**Critical thickness of a strained film with a wetting potential**

A coherent film under misfit stress lowers its elastic energy by rippling its surface. Surface energy opposes short ripples, and a wetting energy that rises steeply as the film thins opposes ripples of every wavelength. The six problems below combine these three contributions into a critical thickness.

**Premises and conventions.** The surface height above the flat film–substrate interface is h(x), with mean h₀. Film and substrate are isotropic linear elastic solids with the same Young modulus Y and Poisson ratio ν, and the substrate is infinitely deep. The flat film has the equal in-plane elastic strains ε along x and y, negative for compression. The surface energy γ per area of actual surface is independent of orientation and strain. The wetting energy W(h) is counted per area of the substrate plane, and

W(h) = A exp(−h/d), A > 0, d > 0.

The film neither dislocates nor mixes with the substrate. A ripple is h(x) = h₀ + a cos kx with k > 0 and an amplitude a that is small compared with h₀, d and 1/k. Angle brackets ⟨…⟩ denote the mean over one period, and energies are given per area of the substrate plane.

**Problem 1. Surface and wetting energy of a ripple**

Find the changes of surface energy and wetting energy to second order in a, at fixed film volume.

**Solution.** The area of actual surface per area of substrate plane is ⟨√(1 + h′²)⟩, where h′ = dh/dx. To second order this is 1 + ⟨h′²⟩/2. With h′ = −ak sin kx and ⟨sin² kx⟩ = 1/2, the surface energy changes by

ΔF_s = γk²a²/4.

The wetting energy is expanded about h₀:

⟨W(h)⟩ = W(h₀) + W′(h₀)⟨a cos kx⟩ + ½W″(h₀)⟨a² cos² kx⟩.

The linear term vanishes because the volume is fixed. Hence

ΔF_w = W″(h₀)a²/4, with W″(h) = (A/d²) exp(−h/d).

Since W″ is positive, the wetting energy penalises a ripple, and the penalty does not depend on k. What enters is the curvature of W, not its value or its slope.

**Problem 2. Elastic energy released by a ripple**

Find the change of elastic energy to second order in a, and write it in terms of a wavenumber kc that makes surface and elastic energy cancel at k = kc.

**Solution.** The flat film carries the stresses σxx = σyy = σ₀ with

σ₀ = Yε/(1 − ν),

and its other stress components vanish. The substrate below it is free of stress. Let the ripple add a periodic displacement with components u_x and u_z and with u_y = 0, which is plane strain. Measure z upwards from the mean surface.

The added energy has two parts. The first is the work term σ₀ ∂u_x/∂x, integrated over the film up to the rippled surface. Because u_x is periodic, integration over x turns it into a surface term:

L = −⟨σ₀h′u_x⟩, with u_x taken at the surface.

The second part is the energy U of the added strains by themselves, quadratic in the displacement. To second order in a it may be integrated over the flat half-space z < 0. The energy of the uniform initial strain does not change, because the volume is fixed.

Mechanical equilibrium minimises L + U. The minimum requires the added stresses to obey, at z = 0,

σxz = σ₀h′ = −σ₀ak sin kx, σzz = 0.

Since L is linear and U quadratic in the displacement, L = −2U at the minimum. The energy change is therefore −U, with U = ½⟨σ₀h′u_x⟩.

The added stresses follow from an Airy function φ through σxx = ∂²φ/∂z², σzz = ∂²φ/∂x² and σxz = −∂²φ/∂x∂z. The function

φ = −σ₀a z exp(kz) cos kx

satisfies the biharmonic equation, decays into the substrate and meets both surface conditions. It gives at z = 0

σxx = −2σ₀ak cos kx.

This added stress is opposite to σ₀ at the crests, so the crests relax, and it has the sign of σ₀ in the troughs, where stress is concentrated.

In plane strain with σzz = 0, the surface strain is ∂u_x/∂x = (1 − ν²)σxx/Y. Integration gives

u_x = −2(1 − ν²)(σ₀a/Y) sin kx.

A uniform displacement could be added, but it would not contribute to U because ⟨h′⟩ = 0. The mean of the product is now

U = ½ · σ₀ak · 2(1 − ν²)(σ₀a/Y) · ½ = (1 − ν²)σ₀²ka²/(2Y).

The elastic energy changes by

ΔF_e = −(1 − ν²)σ₀²ka²/(2Y) = −γkc k a²/4,

where

kc = 2(1 − ν²)σ₀²/(Yγ) = 2Y(1 + ν)ε²/[(1 − ν)γ].

The sum ΔF_s + ΔF_e = γk(k − kc)a²/4 is negative for k < kc. Thus kc is the Grinfeld cutoff: without a wetting energy, every ripple longer than 2π/kc lowers the total energy. The sign of ε drops out, so compression and tension of equal size give the same cutoff.

**Problem 3. Growth rate of a ripple**

Atoms move by surface diffusion with a constant mobility M > 0, so that the surface obeys ∂h/∂t = M ∂²μ/∂x², where μ is the variational derivative of the total energy with respect to h. Find the growth rate s(k) of a ripple. Then show what uniform deposition changes.

**Solution.** The three contributions add up to

ΔF = G(k, h₀)a²/4, G(k, h₀) = γk² − γkc k + W″(h₀).

For a quadratic energy of this form, the ripple part of μ is G a cos kx. One check is that half the mean of its product with a cos kx returns Ga²/4. Two derivatives with respect to x give the factor −k², so

da/dt = s a, s(k, h₀) = −Mk²G(k, h₀).

A ripple grows if G < 0 and decays if G > 0. The mobility sets the pace but cannot change the sign of s, so the limit of stability is a property of the energy.

Uniform deposition at the thickness rate V adds V to ∂h/∂t. This raises the mean thickness, dh₀/dt = V, and leaves the equation for a unchanged. The rate s is then evaluated at the current thickness h₀(t).

**Problem 4. The critical thickness**

Find the thickness hc up to which no ripple grows, and the wavenumber of the first unstable ripple. When does such a thickness exist?

**Solution.** Completing the square gives

G(k, h) = γ(k − kc/2)² + W″(h) − γkc²/4.

For a given h, the smallest value of G lies at k = kc/2. The film is stable against all ripples if that smallest value is positive, which means

W″(h) > γkc²/4.

For the exponential wetting energy, W″ falls steadily with h. The limit is reached where (A/d²) exp(−hc/d) = γkc²/4, so

**hc = d ln[A/(d²γ(kc/2)²)].**

At h = hc the energy function reduces to G = γ(k − kc/2)². It vanishes at k = kc/2 and is positive at every other k. The first unstable ripple therefore has

**k = kc/2, wavelength 4π/kc.**

This wavelength is twice the cutoff wavelength 2π/kc. The wetting energy acts equally on all k, so it selects the ripple for which the gain γkc k − γk² is largest.

The result is a positive thickness if A > d²γ(kc/2)². In the opposite case, W″(h) < A/d² ≤ γkc²/4 for all h > 0, and the film is unstable at every thickness.

The dependence on strain becomes plain with the strain εm at which hc falls to zero. Setting kc = (2/d)√(A/γ) gives

εm² = (1 − ν)√(Aγ)/[(1 + ν)Yd].

Since kc is proportional to ε²,

hc = 4d ln(εm/|ε|).

Halving the strain thus adds 4d ln 2 to the critical thickness and makes the first unstable wavelength four times as long.

**Problem 5. Beyond the critical thickness**

For h > hc, find the band of growing ripples and the fastest one. Then find how the amplitude of the ripple k = kc/2 develops while the film thickens at the constant rate V.

**Solution.** Define q = exp[−(h − hc)/d], which falls from 1 at h = hc towards 0. By the definition of hc, W″(h) = qγkc²/4, and so

G = γ(k² − kc k + qkc²/4).

Its zeros bound the unstable band:

k± = (kc/2)[1 ± √(1 − q)].

The band opens at kc/2 and widens towards 0 < k < kc as the film thickens.

The growth rate is s = Mγk²(kc k − k² − qkc²/4). Setting ds/dk = 0 for k > 0 gives

4k² − 3kc k + qkc²/2 = 0.

The larger root is the maximum:

k_f = (kc/8)[3 + √(9 − 8q)].

At the threshold, q = 1 and k_f = kc/2, in agreement with Problem 4. For q → 0 the fastest ripple approaches k_f = 3kc/4. The preferred wavelength therefore shrinks as the film grows past hc.

For the ripple k = kc/2, the rate is s = Mγkc⁴(1 − q)/16. With dt = dh/V, integration from hc to h gives

ln[a(h)/a(hc)] = (Mγ/V)(kc⁴/16){h − hc − d[1 − exp(−(h − hc)/d)]}.

Just above hc the brace is (h − hc)²/(2d) to leading order. The amplitude has its minimum at hc and rises from there with zero initial slope. The critical thickness marks the point where decay turns into growth. The thickness at which the amplitude reaches a prescribed larger value lies above hc and increases with the deposition rate V.

**Problem 6. A model film of the InGaAs/GaAs(001) kind**

Consider a coherent InₓGa₁₋ₓAs film on GaAs(001) with x = 0.3, represented by the isotropic model above. The following parameters are assumed: strain ε = −ηx with η = 0.07, Young modulus Y = 80 GPa, Poisson ratio ν = 0.3, surface energy γ = 1 J/m², wetting energy A = 0.1 J/m² and decay length d = 0.3 nm. Find hc and the first unstable wavelength. Decide which ripples grow at a thickness of 2 nm, and compare with x = 0.2, 0.4 and 0.5 at otherwise equal parameters.

**Solution.** The strain has the magnitude |ε| = 0.0210, and the misfit stress is σ₀ = −2.40 GPa, a compression. The cutoff wavenumber follows from Problem 2:

kc = 2(1 − ν²)σ₀²/(Yγ) = 0.131 nm⁻¹,

with the cutoff wavelength 2π/kc = 47.9 nm.

The argument of the logarithm is A/(d²γ(kc/2)²) = 259. It exceeds 1, so a stable range exists, and

**hc = d ln[A/(d²γ(kc/2)²)] = 1.67 nm.**

The first unstable ripple has k = kc/2 = 0.0655 nm⁻¹ and the wavelength

**4π/kc = 95.9 nm.**

The strain form gives the same thickness: εm = 0.0842, and 4d ln(εm/|ε|) = 1.67 nm.

At h = 2 nm the film is past the threshold, with q = 0.329. Ripples with wavelengths between 52.7 nm and 530 nm grow. The fastest has the wavelength 2π/k_f = 69.5 nm, shorter than that of the first unstable ripple.

Below hc every ripple raises the energy, at hc the ripple k = kc/2 alone costs none, and above hc a whole band around kc/2 lowers it. The curves show this through G in units of γkc²/4, plotted against k/kc for h = 1.5 nm, h = hc and h = 2 nm, with x = 0.3 and the assumed parameters held fixed.

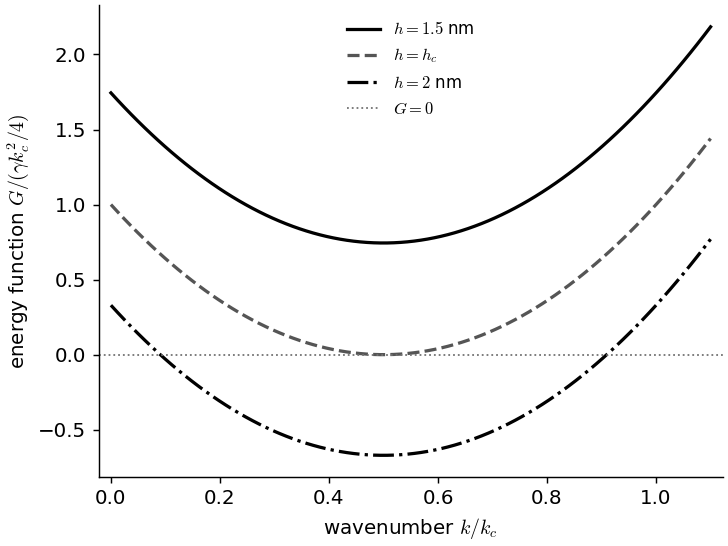

For the other compositions, |ε| is proportional to x. The thickness changes by 4d ln(0.3/x), and the wavelength scales as 1/x²:

| x | hc (nm) | first unstable wavelength (nm) |
|---|---|---|
| 0.2 | 2.15 | 216 |
| 0.3 | 1.67 | 95.9 |
| 0.4 | 1.32 | 53.9 |
| 0.5 | 1.05 | 34.5 |

The wavelength follows the strain as a power law, while the thickness follows it logarithmically. The assumed wetting strength A also enters through the logarithm: doubling A raises hc by d ln 2 = 0.208 nm and leaves the first unstable wavelength unchanged. These values belong to the model with its assumed parameters.